# Can one top coating silence both polarisations?

A plane wave reaches photoresist through a single transparent top coating. The coating's index and thickness are free. Can they be chosen so that neither polarisation is reflected at oblique incidence? This guide answers with the smallest model that contains the question: one plane wave, one layer and two polarisations. Cover the text below each **Predict** prompt until you have an answer.

## 1. The model and its conventions

Three media are stacked with flat, parallel boundaries:

- an ambient of index $n_a$, from which the light comes;
- a top coating of index $n_t$ and thickness $d$;
- a resist of index $n_r$, taken as infinitely deep, so that no wave returns from below.

All three are homogeneous, isotropic, nonmagnetic and lossless, with real and positive indices. The time factor is $e^{-i\omega t}$, and $z$ points down into the resist.

Let $\theta$ be the angle of incidence in the ambient. The transverse component of the wave vector, divided by $k_0=2\pi/\lambda$, is

$$u=n_a\sin\theta .$$

It has the same value in all three media, because the fields must match along the whole of each boundary. A wave from the edge of the projection pupil has $u$ equal to the numerical aperture. The normal components, also divided by $k_0$, are

$$q_j=\sqrt{n_j^2-u^2},\qquad j=a,t,r .$$

We require $0<u<\min(n_a,n_r)$, so $q_a$ and $q_r$ are real and positive. The product $g=q_aq_r$ will appear often.

For the numbers, take i-line exposure at a vacuum wavelength of 365 nm and a numerical aperture of 0.65, and follow the pupil-edge wave, $u=$ 0.65. The ambient index $n_a=$ 1 and the resist index $n_r=$ 1.7 are assumed parameters of the model. They give $q_a=$ 0.760, $q_r=$ 1.57 and $g=$ 1.19.

**Predict.** The boundaries match tangential electric and magnetic fields. For a wave travelling down, how does the ratio of these fields depend on polarisation?

In s polarisation the electric field is perpendicular to the plane of incidence, hence wholly tangential. The magnetic field contributes its projection, a factor $\cos\theta_j=q_j/n_j$. In p polarisation the roles are exchanged. In units of the vacuum admittance, the ratio $Y=H_{\tan}/E_{\tan}$ is therefore

$$Y_j^{(s)}=n_j\cos\theta_j=q_j,\qquad Y_j^{(p)}=\frac{n_j}{\cos\theta_j}=\frac{n_j^2}{q_j}.$$

For a wave travelling up, the ratio is $-Y_j$. The reflection amplitude $r$ below is the ratio of reflected to incident tangential electric field, and the reflectance is $|r|^2$.

## 2. Two waves in the layer

The coating contains one wave going down and one going up. Eliminating their amplitudes links the tangential fields at its top (0) and bottom ($d$):

$$\begin{pmatrix}E_0\\H_0\end{pmatrix}=
\begin{pmatrix}\cos\delta&-\dfrac{i}{Y_t}\sin\delta\\ -iY_t\sin\delta&\cos\delta\end{pmatrix}
\begin{pmatrix}E_d\\H_d\end{pmatrix},\qquad \delta=k_0q_td .$$

The resist holds a downward wave alone, so $H_d=Y_rE_d$. In the ambient, the incident and reflected waves add to $E_0$ and $H_0$, which gives

$$r=\frac{Y_aE_0-H_0}{Y_aE_0+H_0}.$$

**Predict.** Choose $\delta=\pi/2$, a quarter wave measured along the normal. What survives of the matrix, and what does $r$ become?

The cosines vanish. Then $E_0=-i(Y_r/Y_t)E_d$ and $H_0=-iY_tE_d$, so

$$r=\frac{Y_aY_r-Y_t^2}{Y_aY_r+Y_t^2}.$$

A quarter-wave coating cancels the reflection when its admittance is the geometric mean of its neighbours' admittances: $Y_t^2=Y_aY_r$.

Notice what the two polarisations share. The phase $\delta$ contains $q_t$ and $d$ but no polarisation label. One thickness is a quarter wave for both. The conflict must come from the admittances.

## 3. Cancel s first

For s polarisation the condition reads $q_t^2=q_aq_r=g$. Adding $u^2$ turns it into an index:

$$\boxed{\,n_t^2=u^2+\sqrt{(n_a^2-u^2)(n_r^2-u^2)}\,}$$

The model values are $n_t=$ 1.271 and $d=\lambda/(4q_t)=$ 83.5 nm.

**Predict.** Keep this coating and switch to p polarisation. Is the remaining amplitude zero, positive or negative?

Insert the p admittances:

$$Y_aY_r=\frac{n_a^2n_r^2}{g},\qquad Y_t^2=\frac{n_t^4}{q_t^2}=\frac{(u^2+g)^2}{g}.$$

The numerator of $r_p$ depends on the difference $n_a^2n_r^2-(u^2+g)^2$. Write $n_a^2=q_a^2+u^2$ and $n_r^2=q_r^2+u^2$, and expand:

$$\begin{aligned}
n_a^2n_r^2&=g^2+u^2(q_a^2+q_r^2)+u^4,\\
(u^2+g)^2&=g^2+2u^2q_aq_r+u^4 .
\end{aligned}$$

Subtraction leaves a perfect square:

$$n_a^2n_r^2-(u^2+g)^2=u^2(q_a-q_r)^2 .$$

The p amplitude of the s-cancelling coating is thus

$$\boxed{\,r_p=\frac{u^2(q_a-q_r)^2}{n_a^2n_r^2+n_t^4}\,}$$

It is positive whenever $u\neq0$ and $n_a\neq n_r$. In the model $r_p=$ 0.0505, a reflectance of 0.255 %.

The formula also displays both escapes. At $u=0$ the numerator vanishes, and the index condition becomes $n_t^2=n_an_r$ for both polarisations. At $n_a=n_r$ we have $q_a=q_r$, and the boxed index becomes $n_t=n_a=n_r$: there is no optical boundary left.

## 4. Cancel p first

Perhaps the order mattered. Start again, now with the p condition for a quarter-wave layer. With $x=n_t^2$ and $P=n_a^2n_r^2/g$ it is

$$\frac{x^2}{x-u^2}=P\quad\Longleftrightarrow\quad x^2-Px+Pu^2=0 .$$

**Predict.** How many coating indices cancel p?

The roots are

$$x_\pm=\frac{P\pm\sqrt{P(P-4u^2)}}{2}.$$

The perfect square of Section 3 settles their number, for it gives

$$P-4u^2=\frac{(u^2-g)^2+u^2(q_a-q_r)^2}{g}>0\qquad(n_a\ne n_r).$$

There are two distinct real roots. Each obeys $x^2=P(x-u^2)$, which requires $x>u^2$, so each describes a layer in which the wave propagates. The model gives $n_t=$ 1.370 and $n_t=$ 0.7385.

Does either agree with the s index? Evaluate the quadratic at the s-cancelling value $x=u^2+g$:

$$(u^2+g)^2-Pg=(u^2+g)^2-n_a^2n_r^2=-u^2(q_a-q_r)^2<0 .$$

A quadratic with positive leading coefficient is negative strictly between its roots. The s index therefore lies between the two p indices and coincides with neither.

## 5. Share the failure equally

Both reflections cannot vanish, but their magnitudes can be made equal.

**Predict.** Which coating index, with the thickness kept at a quarter wave for this $u$, gives $r_s=-r_p$?

For a quarter-wave layer, $r=(1-v)/(1+v)$ with $v=Y_t^2/(Y_aY_r)$. Replacing $v$ by $1/v$ reverses the sign of $r$. Opposite amplitudes thus require $v_sv_p=1$. Because $Y_j^{(s)}Y_j^{(p)}=n_j^2$ in every medium,

$$v_sv_p=\frac{n_t^4}{n_a^2n_r^2}=1\quad\Longrightarrow\quad n_t=\sqrt{n_an_r}.$$

This is the index that works at normal incidence. At oblique incidence it leaves

$$r_p=-r_s=\frac{n_an_r-u^2-g}{n_an_r-u^2+g}.$$

The identity of Section 3 gives $n_an_r>u^2+g$ for $n_a\neq n_r$, so this common magnitude is positive.

Here are the model's results at $u=$ 0.65. Each coating has the thickness $\lambda/(4q_t)$ for its own index.

| Choice | $n_t$ | $d$ (nm) | s reflectance (%) | p reflectance (%) |
|---|---:|---:|---:|---:|
| no coating | – | – | 12.1 | 2.76 |
| cancel s | 1.271 | 83.5 | 0 | 0.255 |
| equal shares | 1.304 | 80.7 | 0.115 | 0.115 |
| cancel p, upper root | 1.370 | 75.7 | 0.961 | 0 |
| cancel p, lower root | 0.7385 | 260 | 66.2 | 0 |

No row with a coating has two zeros. The lower p root even gives a larger s reflectance than the uncoated resist.

The plot below shows both reflectances against the coating index, over a range that contains the s index and the upper p index, with $u=$ 0.65, $n_a=$ 1, $n_r=$ 1.7 and the thickness kept at $\lambda/(4q_t)$ for each index. The s curve reaches zero at $n_t=$ 1.271 and the p curve only at $n_t=$ 1.370. Between these zeros the curves cross at $n_t=\sqrt{n_an_r}$, where each reflectance is 0.115 %.

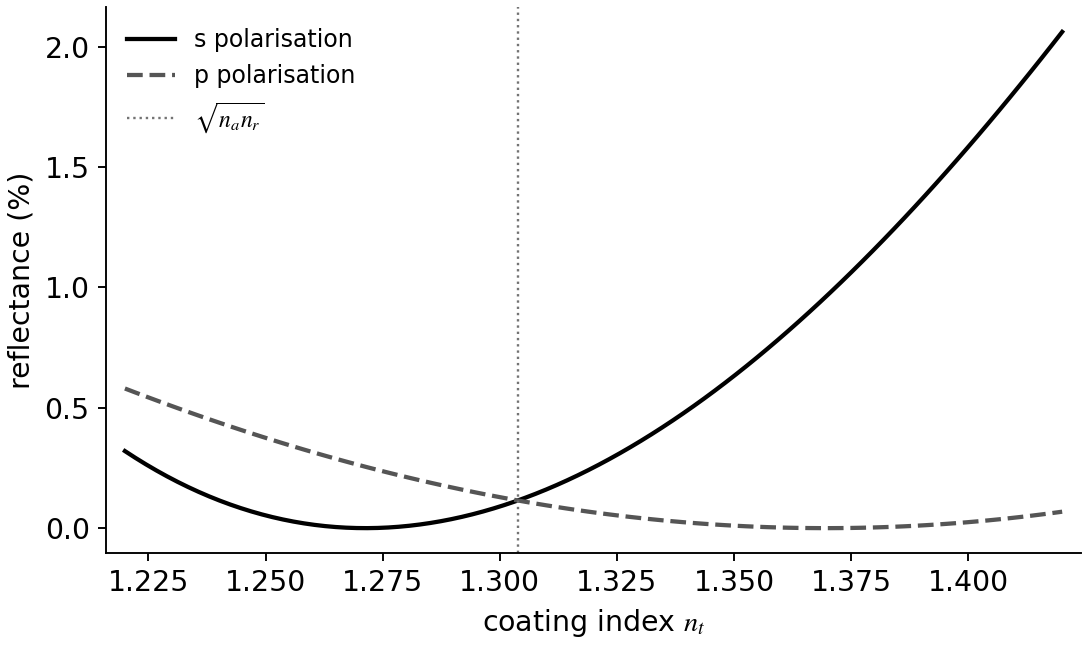

## 6. From the small model to the general statement

So far the layer was a quarter wave thick. The general claim is stronger:

> For $0<u<\min(n_a,n_r)$ and $n_a\neq n_r$, no real coating index and no thickness cancel s and p reflection together.

**Predict.** Which polarisation should we examine first if the thickness is arbitrary?

Choose s. No reflected wave means $H_0=Y_aE_0$. The layer matrix turns this into

$$(q_a-q_r)\cos\delta=i\,(q_aq_r-q_t^2)\,\frac{\sin\delta}{q_t}.$$

Suppose first that $n_t>u$. Then $q_t$ and $\delta$ are real, the left side is real and the right side is imaginary. Both must vanish. Since $n_a\neq n_r$ implies $q_a\neq q_r$, we need $\cos\delta=0$. Then $\sin\delta=\pm1$, and the right side requires $q_t^2=q_aq_r$.

Now suppose $n_t<u$. The normal component is imaginary, $q_t=i\kappa$ with $\kappa>0$, and the layer fields are evanescent. Here

$$\cos\delta=\cosh(k_0\kappa d),\qquad \frac{\sin\delta}{q_t}=\frac{\sinh(k_0\kappa d)}{\kappa}.$$

Both are real, so the left side must vanish again. The hyperbolic cosine is at least 1, and cancellation is impossible. At $n_t=u$ the limits are $\cos\delta=1$ and $\sin\delta/q_t=k_0d$, with the same outcome.

Thus s cancellation itself forces

$$\delta=\left(m+\tfrac{1}{2}\right)\pi,\quad m=0, 1, 2, \ldots,\qquad n_t^2=u^2+g .$$

The p wave meets the same $\delta$. With $\cos\delta=0$, its cancellation would require $Y_t^2=Y_aY_r$. But Section 3 showed

$$Y_aY_r-Y_t^2=\frac{u^2(q_a-q_r)^2}{g}>0 .$$

This completes the proof. Any coating that cancels s is an odd number of quarter waves thick, and its p amplitude is the one already found.

## 7. How the conflict starts

**Predict.** As $u$ grows from zero, do the s index and the upper p index leave $\sqrt{n_an_r}$ in the same direction?

Expand the squared indices for small $u$ at fixed $n_a$ and $n_r$:

$$\begin{aligned}
n_{t,s}^2&=n_an_r-\frac{(n_a-n_r)^2}{2n_an_r}\,u^2+O(u^4),\\
n_{t,p}^2&=n_an_r+\frac{(n_a-n_r)^2}{2n_an_r}\,u^2+O(u^4).
\end{aligned}$$

They separate in opposite directions and, at this order, by equal amounts. The separation has the same two escapes as the full result: $u=0$ and $n_a=n_r$.

## 8. Check yourself

**Problem 1.** Make the s-cancelling coating three times as thick, 251 nm. What happens to the two reflections at the same $u$?

*Solution.* The phase becomes $3\pi/2$. Its cosine is zero and its sine is $-1$. The sign is common to $E_0$ and $H_0$, so it drops out of $r$. The s reflection remains zero, and $r_p$ remains 0.0505.

**Problem 2.** Replace the ambient by a liquid of assumed index 1.4, keeping $u$ and the resist unchanged. Choose the coating that cancels s. Find its index and the p amplitude it leaves.

*Solution.* The normal component in the liquid is $q_a=$ 1.24. The s condition gives $n_t=$ 1.540, and the residual formula gives $r_p=$ 0.00410. This is smaller than the value 0.0505 found with the first ambient, but it is not zero, since the liquid and the resist still have different indices.